\section*{Reading a Miller-compensated error amplifier backwards}

A two-stage error amplifier in a low-dropout regulator drives the gate of a power PMOS. Its second-stage transconductance $g$, inner-node capacitance $C_1$ and gate-node capacitance $C_2$ are unknown. A Miller capacitor $C_c$, known without error, joins the two nodes. You will recover $g$, $C_1$ and $C_2$ from one zero and two poles.

\subsection*{The data}

The frequencies below were made for this exercise and rounded to three figures, as a fit to small-signal responses would return them. No resistor is in series with $C_c$.

\begin{center}
\begin{tabular}{llll}
Quantity & $C_c$ (pF) & Frequency (MHz) & Standard uncertainty \\ \hline
Second pole, $f_a$ & $C_a=$ 1 & 7.81 & 1\% \\
Second pole, $f_b$ & $C_b=$ 4 & 12.2 & 1\% \\
Zero, $f_z$ & $C_b=$ 4 & 80.1 & 2\%
\end{tabular}
\end{center}

The three errors are independent, and the uncertainties include rounding. A pole frequency $f$ means $s=-2\pi f$; the zero lies at $s=+2\pi f_z$, in the right half-plane.

\subsection*{Step 1: build the model}

The first stage injects a current $i$ into node 1. The second stage draws $g v_1$ out of node 2, the PMOS gate. Node conductances to ground are $G_1$ and $G_2$, and the PMOS source and drain are held at signal ground, so that $C_2$ is a grounded capacitance. Current balance gives
\begin{equation}
\begin{aligned}
i &= (G_1+sC_1)v_1+sC_c(v_1-v_2),\\
0 &= g v_1+(G_2+sC_2)v_2+sC_c(v_2-v_1).
\end{aligned}
\end{equation}

\textbf{Stop and predict.} At what $s$ does $v_2$ vanish while $v_1$ does not?

Set $v_2=0$ in the second equation: $g=sC_c$. The current through the capacitor then cancels the transistor current. Eliminating $v_1$ gives the full response,
\begin{equation}
\frac{v_2}{i}=-\frac{g-sC_c}{G_1G_2+bs+as^2},
\end{equation}
\begin{equation}
\begin{aligned}
a&=C_1C_2+C_c(C_1+C_2),\\
b&=gC_c+G_1(C_2+C_c)+G_2(C_1+C_c).
\end{aligned}
\end{equation}
When $G_1$ and $G_2$ tend to zero, the denominator tends to $s(gC_c+as)$. One pole goes to the origin and the other to $s=-gC_c/a$. The inversion uses this limit; Step 5 tests it.

\subsection*{Step 2: make the data linear}

\textbf{Stop and predict.} Which function of the second-pole frequency is a straight line in $1/C_c$?

It is the reciprocal. With $S=C_1+C_2$ and $P=C_1C_2$,
\begin{equation}
\frac{g}{2\pi f}=\frac{a}{C_c}=S+\frac{P}{C_c}.
\end{equation}
The zero supplies $g=2\pi f_zC_b$, so the left side becomes a capacitance built from a frequency ratio:
\begin{equation}
K_a=C_b\frac{f_z}{f_a},\qquad K_b=C_b\frac{f_z}{f_b}.
\end{equation}
The data give $K_a=$ 41.0 pF and $K_b=$ 26.3 pF.

\subsection*{Step 3: solve for the parameters}

Two points fix the line:
\begin{equation}
P=\frac{C_aC_b(K_a-K_b)}{C_b-C_a},\qquad
S=\frac{C_bK_b-C_aK_a}{C_b-C_a}.
\end{equation}
Hence $P=$ 19.7 pF$^2$ and $S=$ 21.3 pF.

\textbf{Stop and predict.} Can $S$ and $P$ tell you which node is which?

They cannot, because both are unchanged when $C_1$ and $C_2$ are exchanged. Take as a premise that the power gate is the larger capacitance. Then
\begin{equation}
C_{1}=\frac{S-\sqrt{S^2-4P}}{2},\qquad C_{2}=\frac{S+\sqrt{S^2-4P}}{2}.
\end{equation}
The results are $g=$ 2.01 mA/V, $C_1=$ 0.966 pF and $C_2=$ 20.4 pF.

\subsection*{Step 4: carry the errors through}

Let $\varepsilon_z,\varepsilon_a,\varepsilon_b$ be small relative errors in $f_z,f_a,f_b$. To first order,
\begin{equation}
\delta K_a=K_a(\varepsilon_z-\varepsilon_a),\qquad
\delta K_b=K_b(\varepsilon_z-\varepsilon_b).
\end{equation}
Each capacitance solves $x^2-Sx+P=0$. Differentiation gives $(2x-S)\,\delta x=x\,\delta S-\delta P$, where $2x-S$ equals $\mp\Delta$ for $C_1$ and $C_2$, with $\Delta=C_2-C_1$.

\textbf{Stop and predict.} A common error in all three frequencies changes $g$. Does it change $C_1$ or $C_2$?

It changes neither, since $K_a$ and $K_b$ contain frequency ratios. Substituting $\delta S$ and $\delta P$ gives
\begin{equation}
\begin{aligned}
\delta C_1&=-\frac{C_1^2}{\Delta}\varepsilon_z-A_a\varepsilon_a+A_b\varepsilon_b,\\
\delta C_2&=\frac{C_2^2}{\Delta}\varepsilon_z+B_a\varepsilon_a-B_b\varepsilon_b,
\end{aligned}
\end{equation}
where
\begin{equation}
\begin{aligned}
A_a&=\frac{C_a(C_b+C_1)K_a}{(C_b-C_a)\Delta},&
A_b&=\frac{C_b(C_a+C_1)K_b}{(C_b-C_a)\Delta},\\
B_a&=\frac{C_a(C_b+C_2)K_a}{(C_b-C_a)\Delta},&
B_b&=\frac{C_b(C_a+C_2)K_b}{(C_b-C_a)\Delta}.
\end{aligned}
\end{equation}
In each line the three coefficients sum to zero, as the prediction requires. For independent errors, with relative uncertainty $u_z$ for the zero and $u_p$ for each pole,
\begin{equation}
\begin{aligned}
u^2(C_1)&=\left(\frac{C_1^2}{\Delta}u_z\right)^2+(A_a^2+A_b^2)u_p^2,\\
u^2(C_2)&=\left(\frac{C_2^2}{\Delta}u_z\right)^2+(B_a^2+B_b^2)u_p^2.
\end{aligned}
\end{equation}
Also $u(g)/g=u_z$. The inferred parameters, with standard uncertainties, are

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Uncertainty \\ \hline
$g$ (mA/V) & 2.01 & 0.04 \\
$C_1$ (pF) & 0.97 & 0.05 \\
$C_2$ (pF) & 20.4 & 0.6
\end{tabular}
\end{center}

The zero contributes less to $u(C_1)$ than either pole does. For $C_2$ it contributes more than either pole.

\subsection*{Step 5: test the limit and see the splitting}

Now restore the conductances, with assumed values $G_1=$ 200 nA/V and $G_2=$ 2000 nA/V. Writing $s=-p$, the poles are
\begin{equation}
p_{\pm}=\frac{b\pm\sqrt{b^2-4aG_1G_2}}{2a}.
\end{equation}
For the inferred parameters, $p_+$ exceeds $gC_c/a$ by 0.41\% at $C_a$ and by 0.18\% at $C_b$. Both shifts are smaller than the pole uncertainty. Inserted as $\varepsilon_a$ and $\varepsilon_b$, they change the inferred $C_1$ by −0.0077 pF, less in magnitude than $u(C_1)$.

\textbf{Stop and predict.} Where were the two poles before $C_c$ was connected?

They were at $G_1/(2\pi C_1)=$ 33.0 kHz and $G_2/(2\pi C_2)=$ 15.6 kHz. With $C_c=C_b$ they lie at 7.89 Hz and 12.2 MHz. One has moved below both original poles and the other above both: this is pole splitting in the model.

The full pole frequencies $p_\pm/2\pi$ are compared with the limit $gC_c/(2\pi a)$ in the figure as $C_c$ varies, with $g=$ 2.01 mA/V, $C_1=$ 0.966 pF, $C_2=$ 20.4 pF, $G_1=$ 200 nA/V and $G_2=$ 2000 nA/V held fixed. From nearly their original values at the left, the two poles move steadily apart as $C_c$ grows. The limit lies far below $p_+/2\pi$ at the smallest $C_c$ and merges with it well before $C_b$.

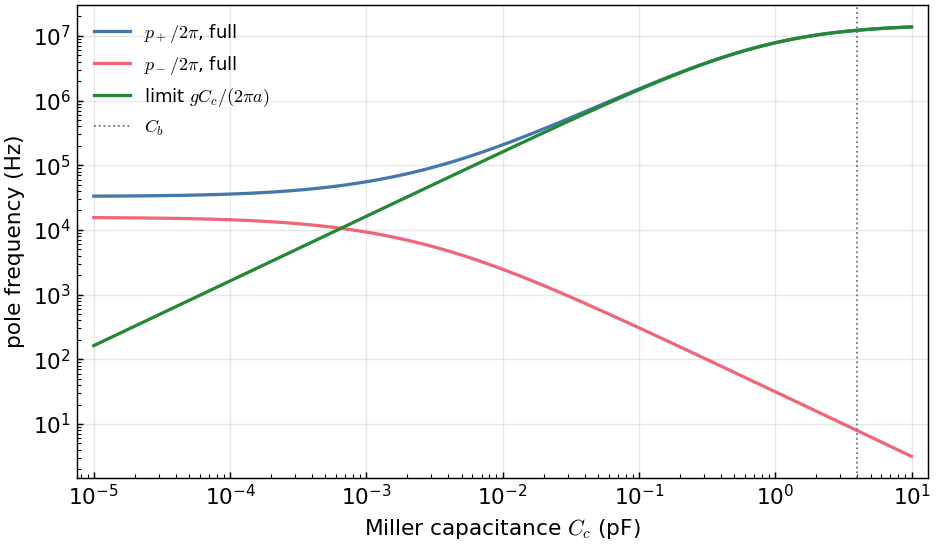

\subsection*{Step 6: cancel the zero}

Put a resistor $R_z$ in series with $C_c$. Its branch admittance is $sC_c/(1+sR_zC_c)$, and the zero occurs where this equals $g$:
\begin{equation}
s_z=\frac{1}{C_c(1/g-R_z)}.
\end{equation}

\textbf{Stop and predict.} Which resistor removes the zero, and how does an error in $g$ spoil it?

The choice $R_z=1/g$ sends the zero to infinity; here it is 497 $\Omega$. If the estimate of $g$ is too large by a relative error $\varepsilon_z$, the resistor is too small and
\begin{equation}
s_z=\frac{g}{C_c}\,\frac{1+\varepsilon_z}{\varepsilon_z}.
\end{equation}
An error of plus one standard uncertainty leaves a right-half-plane zero at 51 times its original frequency. An equal negative error puts it in the left half-plane, at 49 times that frequency.

The resistor also acts on the poles. With $G_1=G_2=0$ and $R_z=1/g$, the poles away from the origin obey
\begin{equation}
gC_c+as+\frac{C_cC_1C_2}{g}s^2=0.
\end{equation}
At $C_c=C_b$ the second pole moves from 12.2 MHz to 12.6 MHz, and a third appears at 415 MHz.